\section*{How the largest window of a single-ended read port responds to one change}

\subsection*{The question}

A read bitline serves $N=64$ eight-transistor cells at 110\,$^\circ$C. It is precharged to $V_{DD}$ and then released, with no keeper. The selected read port either discharges it or leaves it high, and the unselected ports leak. I want to know how the largest sensing window responds when I change one thing and leave the rest alone:
\begin{itemize}
\item[(a)] the bitline capacitance doubles, and I may move the sensing instant;
\item[(b)] the capacitance shifts by 20\,\% up or down, and the sensing instant stays put;
\item[(c)] the number of cells rises to 128;
\item[(d)] the read current falls to 15\,$\mu$A;
\item[(e)] the temperature moves to 80 or 140\,$^\circ$C;
\item[(f)] a constant-current keeper is added;
\item[(g)] the unselected cells hold the same, fully leaking data in both reads.
\end{itemize}
For each change I first predict the direction of the response by reasoning, and then I calculate.

\subsection*{The base case}

My premises are these. A conducting selected port draws a constant current $I_r$ until the bitline reaches ground. A selected port that is off draws nothing. Each of the $N-1$ unselected ports draws a constant current between 0 and $I_l$, set by its stored bit, until the bitline reaches ground. The capacitance $C$ is constant. I abbreviate
\begin{equation}
I_\Sigma=(N-1)I_l,\qquad \lambda=\frac{I_\Sigma}{I_r},
\end{equation}
and take $\lambda<1$.

A single-ended sense circuit compares the bitline with one threshold, whatever the unselected cells store. The threshold must therefore lie below the lowest possible held-high voltage and above the highest possible discharged voltage. The lowest held-high voltage occurs when every unselected port leaks $I_l$. The highest discharged voltage occurs when none of them leaks. With $t=0$ at the start of the discharge,
\begin{equation}
V_H=\max\!\left(0,\;V_{DD}-\frac{I_\Sigma t}{C}\right),\qquad
V_L=\max\!\left(0,\;V_{DD}-\frac{I_r t}{C}\right).
\end{equation}
The window is $W(t)=V_H-V_L$. While both voltages are above ground it grows at the rate $(I_r-I_\Sigma)/C$. Once $V_L$ has reached ground, $W=V_H$, which falls at the rate $I_\Sigma/C$ until it too reaches ground. The peak sits at the corner between the two pieces:
\begin{equation}
t_*=\frac{C V_{DD}}{I_r},\qquad
W_*=V_{DD}\left[1-\frac{(N-1)I_l}{I_r}\right]=V_{DD}(1-\lambda).
\end{equation}

For numbers I use a model bitline with assumed values $V_{DD}=0.8$\,V, $C=20$\,fF, $I_r=20$\,$\mu$A and, at 110\,$^\circ$C, $I_l=50$\,nA. All voltages and times below are results of this model. They start from
\begin{equation}
\lambda=0.158,\qquad t_*=0.800\ \mathrm{ns},\qquad W_*=0.674\ \mathrm{V}.
\end{equation}
The loss $\lambda V_{DD}$ is 126\,mV. It is the droop of the held-high bitline during the time the other read needs to reach ground.

\subsection*{(a) Twice the capacitance, sensing instant free}

\textbf{Reasoning.} A larger capacitance slows both bitline voltages by the same factor. The discharged read takes twice as long to reach ground, but the held-high read droops half as fast during that time. The droop at the corner is unchanged. I predict no change in $W_*$ and a doubled $t_*$.

\textbf{Calculation.} The droop at the corner is
\begin{equation}
\frac{I_\Sigma t_*}{C}=\frac{I_\Sigma}{C}\,\frac{C V_{DD}}{I_r}=\lambda V_{DD},
\end{equation}
and $C$ cancels. At 40\,fF the peak is still 0.674\,V, and it arrives at 1.60\,ns.

\subsection*{(b) A shifted capacitance, sensing instant fixed}

\textbf{Reasoning.} Now the sensing instant stays at the old $t_*$. Any shift moves the corner away from it, so both signs of the shift must reduce the window. The two losses differ. With a larger $C$ I sense too early, on the rising piece, whose slope is proportional to $1-\lambda$. With a smaller $C$ I sense too late, on the falling piece, whose slope is proportional to $\lambda$. Since $\lambda$ is below one half here, I expect the larger capacitance to cost more for a small shift. For a shift of 20\,\% I have to check, because the slopes themselves contain $C$.

\textbf{Calculation.} Let the capacitance be $C(1+\delta)$ or $C(1-\delta)$, with $0<\delta<1-\lambda$ so that the held-high bitline stays above ground. At the old $t_*$ the windows are
\begin{equation}
W_+=\frac{V_{DD}(1-\lambda)}{1+\delta},\qquad
W_-=V_{DD}\left(1-\frac{\lambda}{1-\delta}\right),
\end{equation}
and the losses against $W_*$ are
\begin{equation}
W_*-W_+=V_{DD}\frac{(1-\lambda)\delta}{1+\delta},\qquad
W_*-W_-=V_{DD}\frac{\lambda\delta}{1-\delta}.
\end{equation}
The first loss exceeds the second if $(1-\lambda)(1-\delta)>\lambda(1+\delta)$, which reduces to
\begin{equation}
\lambda<\frac{1-\delta}{2}.
\end{equation}
The model bitline meets this condition. The larger capacitance costs 112\,mV and the smaller one 31.5\,mV. The peak value is independent of $C$, as (a) showed, but the window at a fixed instant is not.

Holding the sensing instant at the old $t_*$ while the capacitance shifts means reading the plotted windows $W(t)$ along the vertical line. The curves are for $C=20$\,fF and for shifts of $\delta=20$\,\% down and up, with $V_{DD}=0.8$\,V, $I_r=20$\,$\mu$A and $\lambda=0.158$ held fixed. All three peaks have the same height, but at the line the larger capacitance is still on its steep rising piece, while the smaller one is already on its shallow falling piece and has lost less.

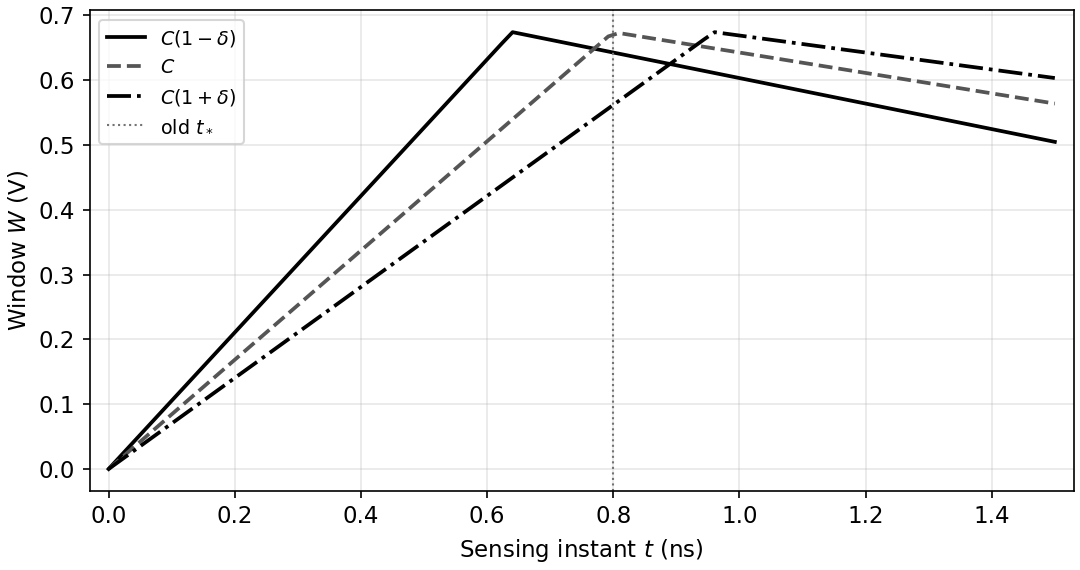

If the sign of a capacitance error is unknown, the same comparison tells me which way to move the sensing instant. For this model a later instant gives up a little on the falling piece and protects the rising piece, where the larger loss lies.

\subsection*{(c) More cells on the bitline}

\textbf{Reasoning.} More unselected ports make the held-high bitline droop faster, while the worst-case discharged read does not change. The window must shrink. Each added cell contributes one more $I_l$ and so removes $V_{DD}I_l/I_r$, which is 2\,mV. Going from 64 to 128 cells adds 64 such steps.

\textbf{Calculation.}
\begin{equation}
\Delta W_*=-(N'-N)\frac{V_{DD}I_l}{I_r}=-128\ \mathrm{mV},
\end{equation}
which leaves $W_*=0.546$\,V. Doubling $N$ multiplies the loss by $(2N-1)/(N-1)$, which is greater than 2, because the one selected cell does not count among the leaking ports.

Suppose the longer bitline also has twice the capacitance. By (a) this leaves the new peak value alone and doubles $t_*$. I can therefore treat the two consequences of a longer bitline separately: leakage sets the height of the peak, and capacitance sets its time.

The window closes when $I_\Sigma=I_r$, that is at
\begin{equation}
N_c=1+\frac{I_r}{I_l}=401.
\end{equation}
At that number of cells a fully leaking held-high bitline falls as fast as a leak-free discharged one, and no sensing instant separates them.

\subsection*{(d) A weaker read current}

\textbf{Reasoning.} A smaller $I_r$ delays the corner. The held-high bitline then has longer to droop at an unchanged rate, so the window shrinks. The current falls to three quarters of its base value, and the discharge takes four thirds of the time. The droop grows by one third. I predict a loss of one third of 126\,mV.

\textbf{Calculation.} With the new current $I_r'$,
\begin{equation}
\Delta W_*=-\lambda V_{DD}\left(\frac{I_r}{I_r'}-1\right)=-42\ \mathrm{mV},
\end{equation}
so that $W_*=0.632$\,V at $t_*=1.07$\,ns. The window loses 6.23\,\% of its value, while the current has lost 25\,\%. The current acts on the peak through the loss term alone, since the discharged bitline still reaches ground.

The derivative gives the sensitivity to a small change:
\begin{equation}
\frac{\partial W_*}{\partial I_r}=\frac{V_{DD}I_\Sigma}{I_r^2}.
\end{equation}
It is proportional to the leakage. With $I_\Sigma=0$ the peak would equal $V_{DD}$ at any read current, and a weak port would cost time but no window.

\subsection*{(e) Another temperature}

\textbf{Reasoning.} I now assume that the leakage is thermally activated with an assumed energy $E_a=0.4$\,eV, and that $I_r$ does not depend on temperature. Heating then raises the leakage and lowers the window, and cooling does the opposite. For equal steps up and down the two effects are unequal if the leakage curves upward with temperature. I expect heating to cost more than cooling gains.

\textbf{Calculation.} With absolute temperatures, which are the Celsius values plus 273.15\,K, and $T_0$ for the base case,
\begin{equation}
\frac{I_l(T)}{I_l(T_0)}=\exp\!\left[\frac{E_a}{k}\left(\frac1{T_0}-\frac1T\right)\right]
=\exp\!\left[\frac{E_a(T-T_0)}{k\,T\,T_0}\right].
\end{equation}
The curvature follows from
\begin{equation}
\frac{d^2}{dT^2}e^{-E_a/kT}=\frac{E_a\,(E_a-2kT)}{k^2T^4}\,e^{-E_a/kT},
\end{equation}
which is positive for $E_a>2kT$. The assumed energy satisfies this up to 140\,$^\circ$C, so the predicted inequality holds over the whole interval.

At 140\,$^\circ$C the leakage is multiplied by 2.41 and the window falls by 178\,mV to 0.496\,V. At 80\,$^\circ$C the factor is 0.357 and the window rises by 81.0\,mV to 0.755\,V. Neither step moves $t_*$, because $t_*$ contains no leakage current. A sensing instant set at 110\,$^\circ$C therefore stays at the peak under these premises.

\subsection*{(f) A keeper}

\textbf{Reasoning.} Let the keeper supply a constant current $I_k<I_r$ from $V_{DD}$ whenever the bitline is below $V_{DD}$, in both reads. My first thought was that it helps the held-high read and hinders the discharge equally, so that nothing is gained. That is correct for the rate of separation: $I_k$ is subtracted from both currents and drops out of their difference. But the discharged bitline now takes longer to reach ground, so the separation grows at the old rate for a longer time. The peak must rise and come later.

\textbf{Calculation.} For $I_k\le I_\Sigma$ the discharged bitline reaches ground at
\begin{equation}
t_k=\frac{C V_{DD}}{I_r-I_k},
\end{equation}
and multiplying by the rate $(I_r-I_\Sigma)/C$ gives
\begin{equation}
W_k=V_{DD}\,\frac{I_r-I_\Sigma}{I_r-I_k}=\frac{W_*}{1-I_k/I_r}.
\end{equation}
A keeper of 2\,$\mu$A lifts the window by 74.9\,mV to 0.749\,V and moves the peak to 0.889\,ns.

At $I_k=I_\Sigma$, here 3.15\,$\mu$A, the keeper cancels the worst leakage and the window equals $V_{DD}$. For $I_\Sigma<I_k<I_r$ the held-high bitline stays at $V_{DD}$, and the window cannot grow further. A keeper of 5\,$\mu$A gives the same full window, first reached at 1.07\,ns, whereas $I_k=I_\Sigma$ reaches it at 0.950\,ns. Beyond $I_\Sigma$, extra keeper current buys delay and no window.

\subsection*{(g) Known data in the unselected cells}

\textbf{Reasoning.} Suppose every unselected port leaks $I_l$ in both reads. The held-high read is as before. The discharged read now has the leakage on its side and reaches ground sooner, which leaves less time for droop. The window must rise. The time shortens by a fraction of order $\lambda$, and the droop it acts on is itself proportional to $\lambda$, so I predict a gain of order $\lambda^2V_{DD}$.

\textbf{Calculation.} The discharge current is $I_r+I_\Sigma$, so the corner lies at $CV_{DD}/(I_r+I_\Sigma)$ and
\begin{equation}
W_g=V_{DD}\left(1-\frac{I_\Sigma}{I_r+I_\Sigma}\right)=\frac{V_{DD}}{1+\lambda},\qquad
W_g-W_*=V_{DD}\frac{\lambda^2}{1+\lambda}.
\end{equation}
The gain is 17.1\,mV, and the window becomes 0.691\,V. 

\subsection*{The answers side by side}

\begin{center}
\begin{tabular}{lccc}
Change & Instant (ns) & Window (V) & Shift (mV)\\ \hline
none & 0.800 & 0.674 & 0\\
(a) $C$ doubled & 1.60 & 0.674 & 0\\
(b) $C$ larger, instant fixed & 0.800 & 0.562 & $-$112\\
(b) $C$ smaller, instant fixed & 0.800 & 0.642 & $-$31.5\\
(c) 128 cells, same $C$ & 0.800 & 0.546 & $-$128\\
(d) weaker $I_r$ & 1.07 & 0.632 & $-$42\\
(e) 140\,$^\circ$C & 0.800 & 0.496 & $-$178\\
(e) 80\,$^\circ$C & 0.800 & 0.755 & $+$81.0\\
(f) keeper, 2\,$\mu$A & 0.889 & 0.749 & $+$74.9\\
(g) same data & 0.691 & 0.691 & $+$17.1\\
\end{tabular}
\end{center}

In every row of the table except those of (b), one question settles the sign: how far does the held-high bitline droop before the discharged one reaches ground? Capacitance changes the droop rate and the waiting time in opposite senses and cancels. Cell count and temperature change the rate, and read current changes the time. The keeper reduces the droop rate by a larger fraction than it lengthens the wait, and known data shorten the wait. In (b) the sensing instant no longer follows the corner, and the window is lost by missing the peak.